Appendix A. Metal lost to the chloride corrosion chain during queue time: a worked problem

A.1 Statement

A chlorine-based etch leaves a residue of AlCl₃ on the two sidewalls of an aluminium line. The line then waits in humid air for a queue time t, at the end of which the chlorine is removed and corrosion stops. The line has a width w = 100 nm and a height b = 200 nm. Its top and bottom faces are sealed by inert layers, so the metal is attacked from the sides.

The chemistry is modelled by two reactions. Let a metal M and a halogen X form the salt MXz, with z halogen atoms per metal atom. Water frees the acid from the salt, and the acid turns fresh metal into salt again:

MXz + z H₂O → M(OH)z + z HX,   (1)

M + z HX → MXz + (z/2) H₂.   (2)

Here M is Al, X is Cl and z = 3, and the sum of the two reactions is

Al + 3 H₂O → Al(OH)₃ + (3/2) H₂.   (3)

Chlorine cancels from this sum. It is returned after each round and can start another, so that a chlorine atom carries a chain of attacks until it leaves the surface. The model rests on five premises.

(i) Each chlorine atom is bound in the salt, free as acid in the moisture on the wall, or escaped. At t = 0 all of them are bound. An escaped atom does not return.

(ii) A bound atom is freed by reaction (1) with the first-order rate constant kₕ, whether it belongs to the original residue or to newly formed salt. A free atom attacks fresh metal by reaction (2), and so becomes bound again, with the rate constant kₐ, or it escapes with the rate constant kₑ. These constants do not change with time, and the atoms make their transitions independently of one another and of their own history.

(iii) The air replaces the water that is consumed. The hydrolysis constant is proportional to the relative humidity φ, so that kₕ = κφ, while kₐ and kₑ do not depend on φ.

(iv) The hydroxide is an insulator that neither traps chlorine nor hinders the reactions. No process other than reaction (2) removes metal. Both walls recede uniformly, and the remaining metal keeps its resistivity.

(v) The metal contained in the original residue counts as lost in the etch and is not included in the loss during the queue.

The following four values are assumed parameters of a model line, and all numerical results below are results of that model:

Number density of metal atoms: n = 6 × 10²² cm⁻³
Hydrolysis constant at saturation: κ = 0.01 s⁻¹
Attack constant: kₐ = 0.1 s⁻¹
Escape constant: kₑ = 0.001 s⁻¹

The conditions of the exercise are:

Initial chlorine atoms per unit area of wall: N₀ = 1.5 × 10¹⁵ cm⁻²
Relative humidity: φ = 40 %
Planned queue time: T = 4 h = 14400 s
Largest permitted relative rise of the line resistance: rₘ = 5 %

(a) Find the probability p that a freed chlorine atom attacks the metal before it escapes, and the expected number Y of metal atoms lost per initial chlorine atom when the chain runs to its end.

(b) Find the final recess of each wall and the final rise in resistance.

(c) Find the loss as a function of time, and evaluate it at the planned queue time.

(d) Find the longest queue time that respects the resistance limit.

(e) Examine the limit p → 1, and treat an enclosure from which no acid escapes.

(f) Find the effect of storage at a relative humidity of 2 %, and the fraction of the residue that a rinse before the queue must remove for the line to meet the limit at the original humidity.

A.2 Solution (a): the length of the chain

Consider an atom that has just been freed. By premise (ii) it is still free after a time τ with probability exp[−(kₐ + kₑ)τ], and if it is still free it attacks in the next interval dτ with probability kₐ dτ. Integration over τ from zero to infinity gives

p = ∫ kₐ exp[−(kₐ + kₑ)τ] dτ = kₐ/(kₐ + kₑ).   (4)

The probability of escape is 1 − p = kₑ/(kₐ + kₑ). The hydrolysis constant does not enter, because for any kₕ > 0 a bound atom is eventually freed with probability one, and it then faces the same two alternatives as before.

Let K be the number of attacks that one atom makes before it escapes. A chain of K attacks consists of K successes, each of probability p, followed by one escape. Its probability is

P(K) = pᴷ(1 − p),   K = 0, 1, 2, …   (5)

For p < 1 the geometric series Σ pᴷ = 1/(1 − p) shows that these probabilities add up to one. Differentiating the series with respect to p and multiplying by p gives Σ K pᴷ = p/(1 − p)², so the mean number of attacks is

⟨K⟩ = p/(1 − p) = kₐ/kₑ.   (6)

Reaction (2) uses z acid molecules for one metal atom. Each attack by a single halogen atom therefore accounts for 1/z of a metal atom, and the expected loss per initial halogen atom is

Y = ⟨K⟩/z = p/[z(1 − p)].   (7)

The loss exceeds one metal atom per halogen atom when p > z/(z + 1), which for aluminium chloride means p > 3/4. A balance of the metal checks the counting. An atom that attacks K times is freed K + 1 times, so reaction (1) produces on average (⟨K⟩ + 1)/z = Y + 1/z units of hydroxide per initial halogen atom. The extra 1/z is the metal of the original residue, which premise (v) excludes from Y.

With the data of the problem,

p = 0.1 s⁻¹/(0.1 s⁻¹ + 0.001 s⁻¹) = 0.9901,

⟨K⟩ = 0.1 s⁻¹/0.001 s⁻¹ = 100,

Y = 100/3 = 33.3 aluminium atoms per initial chlorine atom.

The scatter about this mean follows from a second derivative of the geometric series, which gives ⟨K(K − 1)⟩ = 2p²/(1 − p)². The variance of K is then ⟨K(K − 1)⟩ + ⟨K⟩ − ⟨K⟩² = p/(1 − p)². For J independent atoms the means and the variances add, so the total loss has the relative standard deviation 1/√(Jp). A piece of one wall of height b and length 1000 nm carries J = 3.00 × 10⁶ chlorine atoms, for which this deviation is 0.058 %. From here on the loss is represented by its mean.

A.3 Solution (b): final recess and resistance

Let L be the number of metal atoms lost per unit area of wall. The wall recedes by d = L/n. When all chains have ended, L = YN₀, and the recess is

d∞ = YN₀/n = ℓ p/(1 − p),   with ℓ = N₀/(zn).   (8)

The length ℓ is the recess produced when every chlorine atom attacks once. Its value is

ℓ = 1.5 × 10¹⁵ cm⁻²/(3 × 6 × 10²² cm⁻³) = 8.33 × 10⁻⁹ cm = 0.0833 nm.

The final loss is YN₀ = 5.00 × 10¹⁶ cm⁻², and the final recess is

d∞ = 0.0833 nm × 100 = 8.33 nm.

Two receding walls reduce the conducting cross-section from bw to b(w − 2d). At fixed length and resistivity the resistance is inversely proportional to the cross-section, so its relative rise is

r = w/(w − 2d) − 1 = 2d/(w − 2d),   for d < w/2.   (9)

At the end of the chain this gives

r∞ = 16.7 nm/83.3 nm = 20 %.

Solving equation (9) for d at r = rₘ gives the largest permitted recess,

dₘ = w rₘ/[2(1 + rₘ)] = 100 nm × 0.05/(2 × 1.05) = 2.38 nm.   (10)

Since d∞ exceeds dₘ, the line fails the limit if the chain runs to its end. The permitted queue time is therefore finite, and finding it requires the time course of the loss.

A.4 Solution (c): the loss as a function of time

Let S, A and E be the mean numbers of chlorine atoms per unit area that are in the salt, free as acid and escaped. Premises (i) and (ii), with the share 1/z of a metal atom per attack, give

dS/dt = −kₕS + kₐA,   (11)

dA/dt = kₕS − (kₐ + kₑ)A,   (12)

dE/dt = kₑA,   (13)

dL/dt = kₐA/z.   (14)

The initial values are S = N₀ and A = E = L = 0. The right-hand sides of equations (11) to (13) add up to zero, so S + A + E = N₀ at all times. The right-hand sides of equations (13) and (14) stand in the fixed ratio kₐ/(zkₑ) = Y, and E and L both start from zero. Hence

L(t) = Y E(t).   (15)

The metal lost up to any moment is Y times the chlorine that has escaped up to that moment, and the problem reduces to finding E(t).

Differentiate equation (12), insert dS/dt from equation (11), and eliminate S by means of kₕS = dA/dt + (kₐ + kₑ)A. The result is

d²A/dt² + σ dA/dt + kₕkₑA = 0,   with σ = kₕ + kₐ + kₑ.   (16)

A trial solution exp(−λt) requires λ² − σλ + kₕkₑ = 0, whose roots are

λ₁ = [σ − √(σ² − 4kₕkₑ)]/2,   λ₂ = [σ + √(σ² − 4kₕkₑ)]/2.   (17)

The discriminant equals (kₕ − kₑ)² + kₐ² + 2kₐ(kₕ + kₑ) and is positive, so the roots are real and distinct. Their sum σ and their product kₕkₑ are positive, so 0 < λ₁ < λ₂. At t = 0 the acid obeys A = 0 and dA/dt = kₕN₀, and these two conditions select

A(t) = N₀kₕ [exp(−λ₁t) − exp(−λ₂t)]/(λ₂ − λ₁).   (18)

Integrating equation (13) from 0 to t and using λ₁λ₂ = kₕkₑ gives the escaped fraction F = E/N₀,

F(t) = 1 − [λ₂ exp(−λ₁t) − λ₁ exp(−λ₂t)]/(λ₂ − λ₁).   (19)

By equations (8) and (15) the recess after a queue time t is

d(t) = d∞F(t) = (N₀/n) × p/[z(1 − p)] × F(t).   (20)

Because A is positive for t > 0, F rises monotonically from 0 towards 1. The rate equations thus return L/N₀ → Y at long times, in agreement with the counting that led to equation (7).

The two descriptions also agree on the duration of a chain. The fraction of the chlorine still on the wall is 1 − F, and its integral over all times is the mean residence time

t̄ = 1/λ₁ + 1/λ₂ = σ/(kₕkₑ) = [1/kₕ + 1/(kₐ + kₑ)]/(1 − p).   (21)

In the last form the bracket is the mean duration of one round, made up of a wait in the salt and a wait as acid. The factor 1/(1 − p) = ⟨K⟩ + 1 is the mean number of rounds, including the one that ends in escape.

With the data of the problem,

kₕ = 0.01 s⁻¹ × 0.4 = 0.00400 s⁻¹,   σ = 0.105 s⁻¹,

λ₁ = 3.81 × 10⁻⁵ s⁻¹,   λ₂ = 0.105 s⁻¹.

The acid builds up with the time constant 1/λ₂ = 9.53 s and then decays with the time constant 1/λ₁ = 7.29 h. One round lasts 260 s on average, and 101 rounds give t̄ = 7.29 h.

At the planned queue time the exponents are λ₁T = 0.549 and λ₂T = 1510. Equations (19), (20) and (9) then give

F(T) = 0.422,

d(T) = 8.33 nm × 0.422 = 3.52 nm,

r(T) = 7.04 nm/93.0 nm = 7.57 %.

Each wall has lost L = 2.11 × 10¹⁶ aluminium atoms per cm², or 14.1 per initial chlorine atom, and 57.8 % of the chlorine is still on it. The rise in resistance exceeds rₘ, so the planned queue is too long. Table A1 follows from the same three equations.

Table A1. Escaped fraction of the chlorine, recess per wall and rise in resistance of the model line at φ = 40 %.

t (h)      F      d (nm)      r (%)
1      0.128      1.07      2.2
2      0.240      2.00      4.2
4      0.422      3.52      7.6
8      0.666      5.55      12.5
24      0.963      8.02      19.1
∞      1      8.33      20.0

A.5 Solution (d): the longest queue time

The limit is reached at the time tₘ for which F(tₘ) = f, where

f = dₘ/d∞ = 2.38 nm/8.33 nm = 0.286.

Since F rises monotonically from 0 towards 1, this equation has one root for any f between 0 and 1. In equation (19) the ratio of the fast term to the slow term is (λ₁/λ₂) exp[−(λ₂ − λ₁)t]. For (λ₂ − λ₁)t ≫ 1 the fast term may therefore be dropped, which leaves 1 − f = [λ₂/(λ₂ − λ₁)] exp(−λ₁tₘ), or

tₘ = (1/λ₁) ln{λ₂/[(λ₂ − λ₁)(1 − f)]}.   (22)

With λ₂/(λ₂ − λ₁) = 1.00036 the result is

tₘ = 2.624 × 10⁴ s × ln(1.00036/0.7143) = 8840 s = 2.46 h.

At this time (λ₂ − λ₁)tₘ = 927, so the condition for dropping the fast term is met. A numerical solution of F(tₘ) = f with both terms kept gives the same value, 2.46 h.

A.6 Solution (e): the limit p → 1

The yield of equation (7) diverges as p approaches one. That equation presupposes that fresh metal remains available, whereas the line is consumed when d reaches w/2. Setting d∞ = w/2 in equation (8) gives the probability at and above which the completed chain would consume the whole line,

pₛ = w/(w + 2ℓ) = 100 nm/100.17 nm = 0.99834.   (23)

At the given attack constant this corresponds to kₑ = 2ℓkₐ/w = 1.67 × 10⁻⁴ s⁻¹.

The loss at a finite time remains bounded as p approaches one. Since S ≤ N₀ − A and kₑ ≥ 0, equation (12) implies

dA/dt ≤ kₕN₀ − (kₕ + kₐ)A.

The right-hand side vanishes at A = N₀kₕ/(kₕ + kₐ), so A, which starts from zero, cannot rise above this value. Equation (14) then limits the recess to

d(t) ≤ vt,   with v = ℓkₕkₐ/(kₕ + kₐ) = ℓ/(1/kₕ + 1/kₐ).   (24)

The speed v is one step ℓ per mean time of hydrolysis and attack. It does not contain kₑ, and it stays below ℓkₕ however large kₐ becomes. The divergence of Y therefore comes from the duration of the chain, which by equation (21) grows with the same factor 1/(1 − p), while the rate of loss stays finite.

An enclosure from which no acid escapes is represented by kₑ = 0, that is, p = 1. Then S = N₀ − A, the inequality for dA/dt becomes an equation, and its solution is

A(t) = [N₀kₕ/(kₕ + kₐ)] {1 − exp[−(kₕ + kₐ)t]}.

Integration of equation (14) gives

d(t) = v {t − [1 − exp(−(kₕ + kₐ)t)]/(kₕ + kₐ)}.   (25)

For (kₕ + kₐ)t ≫ 1 the wall recedes at the constant speed v, with a delay of 1/(kₕ + kₐ) = 9.62 s. The speed is

v = 0.0833 nm/(250 s + 10 s) = 3.21 × 10⁻⁴ nm/s = 1.15 nm/h.

After the planned queue time the recess in the enclosure is 4.61 nm and the resistance has risen by 10.2 %. The two walls meet at

tₛ = w/(2v) + 1/(kₕ + kₐ) = 43.3 h.

Table A2 shows the approach to this limit as kₑ is lowered at fixed kₕ and kₐ.

Table A2. Attack probability, yield of the completed chain for an unlimited supply of metal, and recess after the planned queue time. The last row uses equation (25), the others equation (20).

kₑ (s⁻¹)      p      Y      d(T) (nm)
0.01      0.9091      3.33      0.83
0.001      0.9901      33.3      3.52
1 × 10⁻⁴      0.9990      333      4.48
1 × 10⁻⁵      0.9999      3330      4.60
0      1      ∞      4.61

From the second row to the fourth the yield grows by a factor of 100, while the recess after the planned queue time grows by a factor of 1.31. Inequality (24) also supplies a queue time that respects the resistance limit whatever the escape constant is:

t ≤ dₘ/v = 2.38 nm/(1.15 nm/h) = 2.06 h.

Inequality (24) bounds the recess at a given time whatever the escape constant is, as the figure shows with d(t) from equation (20) for three values of kₑ and from equation (25) for the enclosure, all at kₕ = 0.00400 s⁻¹ and kₐ = 0.1 s⁻¹. Escape bends each curve towards its final recess d∞, which lies below dₘ for kₑ = 0.01 s⁻¹, whereas the model line crosses dₘ at 2.46 h, before the planned queue time ends. As kₑ is lowered further, the curves approach that of the enclosure, a nearly straight line of slope v = 1.15 nm/h, and never rise above it.

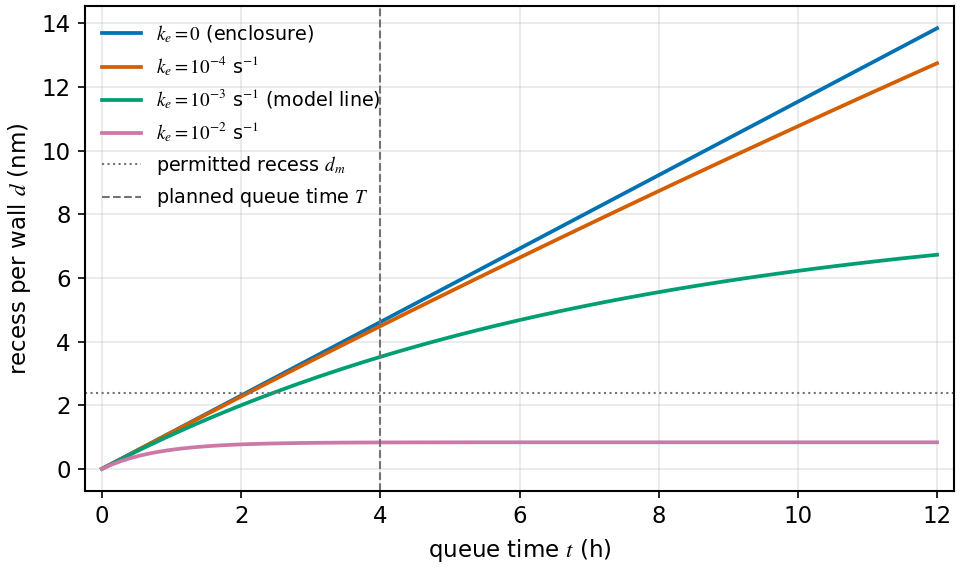

A.7 Solution (f): drier storage and a rinse

By premise (iii) the humidity enters through kₕ alone. It leaves p, Y and d∞ unchanged, and with them the fraction f, but it changes the roots (17). At a relative humidity of 2 %,

kₕ = 0.01 s⁻¹ × 0.02 = 2.00 × 10⁻⁴ s⁻¹,

λ₁ = 1.98 × 10⁻⁶ s⁻¹,   λ₂ = 0.101 s⁻¹.

Equation (20) now gives d(T) = 0.234 nm, which is below dₘ. Equation (22) gives tₘ = 47.3 h, longer than before by a factor of 19.3. Drier storage thus delays the loss, but the completed chain still removes 8.33 nm from each wall.

Let the rinse act at t = 0, lowering the chlorine coverage from N₀ to N₀′ and leaving the rate constants unchanged. Equation (20) is proportional to the initial coverage, so the limit is met after the planned queue time at the original humidity if

N₀′ ≤ n dₘ/[Y F(T)] = 6 × 10²² cm⁻³ × 2.38 × 10⁻⁷ cm/(33.3 × 0.422) = 1.02 × 10¹⁵ cm⁻².   (26)

The rinse must then remove at least 32.3 % of the residue. For the limit to be met after a queue of any length, F must be replaced by its upper bound 1:

N₀′ ≤ n dₘ/Y = z n dₘ(1 − p)/p = 4.29 × 10¹⁴ cm⁻².   (27)

This requires the removal of at least 1 − f = 71.4 % of the residue. Condition (27) does not contain kₕ, so within premises (i) to (v) it holds at every humidity. The coverage that it permits is proportional to (1 − p)/p and tends to zero as p approaches one.